# Does an open contact gap spoil the energy-transfer bound of a compliant amplifier?

**Question.** I have a nickel chevron stage that drives the contact spring of a relay. For a linear amplifier with input-output compliances $C_{11}$, $C_{12}$, $C_{22}$, I know this bound on the fraction of quasi-static input work that ends up in a spring load:

$$\eta_0^{\max}=\frac{1-s}{1+s},\qquad s=\sqrt{1-q},\qquad q=\frac{C_{12}^2}{C_{11}C_{22}},$$

reached at load stiffness $k=1/(sC_{22})$. But my contact spring isn't attached to the stage. The output first crosses a gap of 400 nm and only then starts to bend the spring. Where does the derivation assume that the gap is zero, and how much do I lose?

The stage has two straight beams, each 500 µm long, 8 µm wide in the plane and 20 µm thick, inclined at 0.1 rad to the input axis. Sliders at the outer ends are pushed inwards with a total force that rises slowly from zero to 1.5 mN.

---

**Answer.** To first order, a gap multiplies the bound by $1-2\gamma$, where $\gamma$ is the gap divided by the free output stroke at the final input force. Your stage has $\gamma=$ 0.0962, so the first-order loss is 19.2 % of the bound. The full expression, derived below, gives a loss of 21.9 %.

## Where the assumption enters

Let $F_1,u_1$ be the force and displacement at the input, and $F_2,u_2$ those at the output. Forces are those exerted on the stage, positive along the displacements, and $u_2$ is positive towards the contact. Then

$$u_1=C_{11}F_1+C_{12}F_2,\qquad u_2=C_{12}F_1+C_{22}F_2,$$

with $C_{12}>0$ and $0<q<1$. The other premises are a linear, lossless stage, a linear load spring fixed to ground at its far end, and slow loading.

The zero-gap assumption is the load law $F_2=-ku_2$. With $\kappa=kC_{22}$ it gives

$$u_2=\frac{C_{12}F_1}{1+\kappa},\qquad u_1=C_{11}F_1\left(1-\frac{q\kappa}{1+\kappa}\right).$$

The law is used twice:

1. The load energy is $\tfrac12ku_2^2$, so the whole output travel deforms the spring.
2. The input work is $\tfrac12F_1u_1$, because $u_1$ is proportional to $F_1$ throughout the loading.

The ratio of the two is

$$\eta_0(\kappa)=\frac{q\kappa}{(1+\kappa)(1+s^2\kappa)}.$$

Its reciprocal can be written with a completed square:

$$\frac{q}{\eta_0}=(1+s)^2+\left(\frac{1}{\sqrt\kappa}-s\sqrt\kappa\right)^2.$$

The square vanishes at $\kappa=1/s$. Since $q=(1-s)(1+s)$, this gives the bound you quote.

## Putting the gap in

Now let the spring be unstressed when the output reaches it at $u_2=g$. The load law becomes

$$F_2=\begin{cases}0,&u_2<g\\-k(u_2-g),&u_2\ge g.\end{cases}$$

The force is continuous at first touch, so the stage doesn't jump. Keep the final force $F_1$ fixed and define

$$\gamma=\frac{g}{C_{12}F_1},\qquad 0\le\gamma<1.$$

The denominator is the output stroke that $F_1$ would produce with no load. After contact, the spring deflection is

$$u_2-g=\frac{C_{12}F_1-g}{1+\kappa}=\frac{C_{12}F_1(1-\gamma)}{1+\kappa}.$$

The load energy is therefore

$$E_L=\frac12C_{11}F_1^2\;\frac{q\kappa(1-\gamma)^2}{(1+\kappa)^2}.$$

For the input work, follow the loading with a running force $f$. Below $f=\gamma F_1$ the input compliance is $C_{11}$. Above it, the spring reduces the compliance to $C_{11}[1-q\kappa/(1+\kappa)]$. Hence

$$W=\int f\,du_1=\frac12C_{11}F_1^2\left[1-\frac{q\kappa}{1+\kappa}(1-\gamma^2)\right].$$

Dividing $E_L$ by $W$ gives

$$\eta(\kappa)=\frac{q\kappa(1-\gamma)^2}{(1+\kappa)(1+s_\gamma^2\kappa)},\qquad s_\gamma=\sqrt{1-q(1-\gamma^2)}.$$

This has the same form as before, with $s$ replaced by $s_\gamma$ and an extra factor $(1-\gamma)^2$. The same completed square applies:

$$\frac{q(1-\gamma)^2}{\eta}=(1+s_\gamma)^2+\left(\frac{1}{\sqrt\kappa}-s_\gamma\sqrt\kappa\right)^2.$$

The best load stiffness is now $k=1/(s_\gamma C_{22})$. Using $1-s_\gamma^2=q(1-\gamma^2)$, the maximum becomes

$$\boxed{\eta^{\max}=\frac{1-\gamma}{1+\gamma}\;\frac{1-s_\gamma}{1+s_\gamma}}$$

Both factors fall as $\gamma$ grows, so the zero-gap bound remains an upper bound. With a gap it is no longer reached.

## The first correction

For small $\gamma$ at fixed $s$,

$$s_\gamma=s+\frac{q\gamma^2}{2s}+O(\gamma^4).$$

The second factor in the box thus changes only at order $\gamma^2$. Expanding both factors gives

$$\frac{\eta^{\max}}{\eta_0^{\max}}=1-2\gamma+\left(2-\frac1s\right)\gamma^2+O(\gamma^3).$$

The first correction is $-2\gamma$, whatever the value of $q$. It comes from the load energy, which contains $(1-\gamma)^2$. The input work has no first-order change at fixed $F_1$ and $k$: the extra input displacement is proportional to $\gamma$, and it is made while the force is at most $\gamma F_1$.

**A trap:** if you put the gap into the load energy but still take the input work as $\tfrac12F_1u_1$, you get the wrong first-order term. At $\kappa=1/s$, that shortcut replaces $-2\gamma$ by $-(1+1/s)\gamma$. It charges half the final force for displacement that was made at low force.

## Compliances of your chevron

I treat the beams as slender, with ends that can't rotate. The output shuttle moves at right angles to the input axis. Each slider moves inwards by $u_1$, and $F_1$ is the sum of the two pushes, so $F_1\,du_1$ is the total input work.

With Young's modulus $E$, beam length $L$, width $w$ and thickness $t$, the axial and transverse stiffnesses of one beam are

$$k_a=\frac{Ewt}{L},\qquad k_t=\frac{12E}{L^3}\,\frac{tw^3}{12}=\frac{Etw^3}{L^3}.$$

Resolving the relative end displacement along and across each beam gives the energy of the pair:

$$U=k_a(u_2\sin\theta-u_1\cos\theta)^2+k_t(u_1\sin\theta+u_2\cos\theta)^2.$$

Its second derivatives form the stiffness matrix, and the inverse of that matrix contains

$$C_{11}=\frac{k_a\sin^2\theta+k_t\cos^2\theta}{2k_ak_t},\qquad
C_{22}=\frac{k_a\cos^2\theta+k_t\sin^2\theta}{2k_ak_t},$$

$$C_{12}=\frac{(k_a-k_t)\sin\theta\cos\theta}{2k_ak_t}.$$

For $E$, I model the nickel as an untextured polycrystal and use the Hill average. The room-temperature crystal stiffnesses are compiled values listed by Blaschke: $c_{11}=$ 248.1 GPa, $c_{12}=$ 154.9 GPa and $c_{44}=$ 124.2 GPa. Lower-case $c$ keeps these material constants apart from the port compliances. The bulk modulus is $B=(c_{11}+2c_{12})/3$, and the Voigt and Reuss shear moduli are

$$G_V=\frac{c_{11}-c_{12}+3c_{44}}{5},\qquad
G_R=\frac{5(c_{11}-c_{12})c_{44}}{4c_{44}+3(c_{11}-c_{12})}.$$

With $G=(G_V+G_R)/2$,

$$E=\frac{9BG}{3B+G}= 219\ \text{GPa}.$$

The stage model then gives:

- $C_{11}=$ 0.285 µm/mN, $C_{12}=$ 2.77 µm/mN and $C_{22}=$ 27.6 µm/mN
- $q=$ 0.9747 and $s=$ 0.159
- a zero-gap bound of 0.726, reached at $k=$ 228 N/m

## How much the gap costs

At 1.5 mN the free output stroke is 4.16 µm. Your gap of 400 nm is the fraction $\gamma=$ 0.0962 of it. The table compares the first-order result with the full expression, and includes two smaller gaps at the same force.

| Gap (nm) | $\gamma$ | $\eta_0^{\max}(1-2\gamma)$ | Full $\eta^{\max}$ | Best $k$ (N/m) |
|---:|---:|---:|---:|---:|
| 0 | 0 | 0.726 | 0.726 | 228 |
| 100 | 0.0241 | 0.691 | 0.689 | 225 |
| 200 | 0.0481 | 0.656 | 0.650 | 218 |
| 400 | 0.0962 | 0.586 | 0.567 | 195 |

For your gap, the first correction lowers the stored fraction from 0.726 to 0.586. The full expression lowers it further, to 0.567. The second-order coefficient $2-1/s$ is −4.29 here, and its negative sign adds to the loss. In magnitude, the second-order term is 0.206 times the first.

The full curve starts along the first-order line and then drops below it, by a margin that widens with the gap. Both show the largest stored fraction against the gap for your stage at a final force of 1.5 mN, with the load stiffness in the full expression retuned at each gap. The vertical line marks your gap of 400 nm.

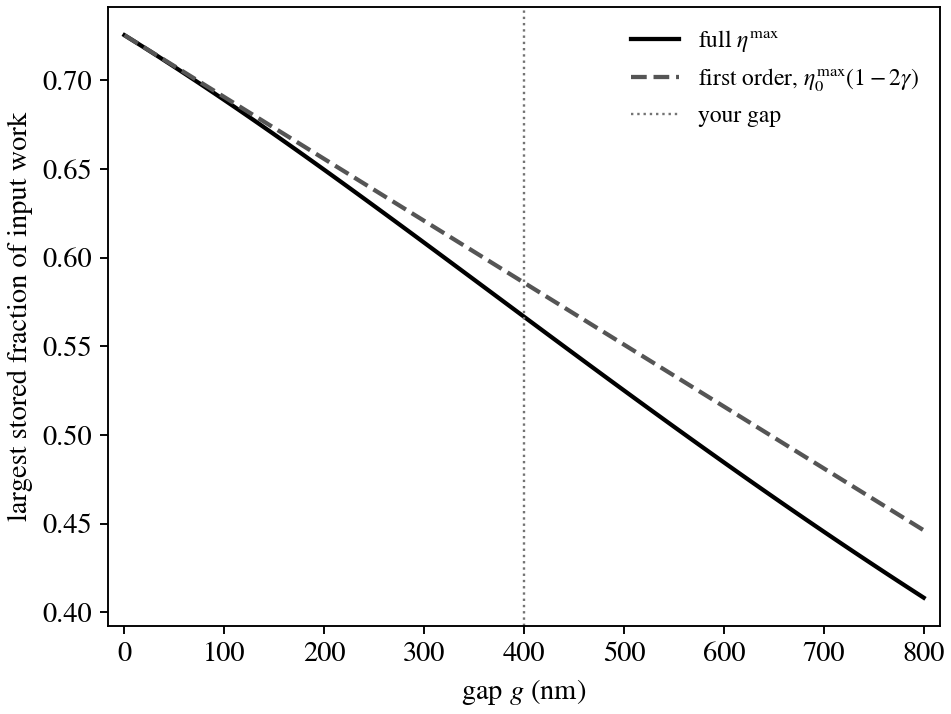

**Should you retune the spring?** The best stiffness drops to 195 N/m, but the gain is small. If you keep $k=1/(sC_{22})$, the square in the expression for $q(1-\gamma)^2/\eta$ equals $(s_\gamma-s)^2/s$, which is of order $\gamma^4$. The stored fraction is then 0.5650, against 0.5667 after retuning.

**What reduces the loss?** For a given stage and load spring, the gap enters through $g/F_1$ alone. Within the linear model, doubling the final force therefore has the same effect on the stored fraction as halving the gap. At your 400 nm gap, a final force of 3 mN would give the fraction in the 200 nm row.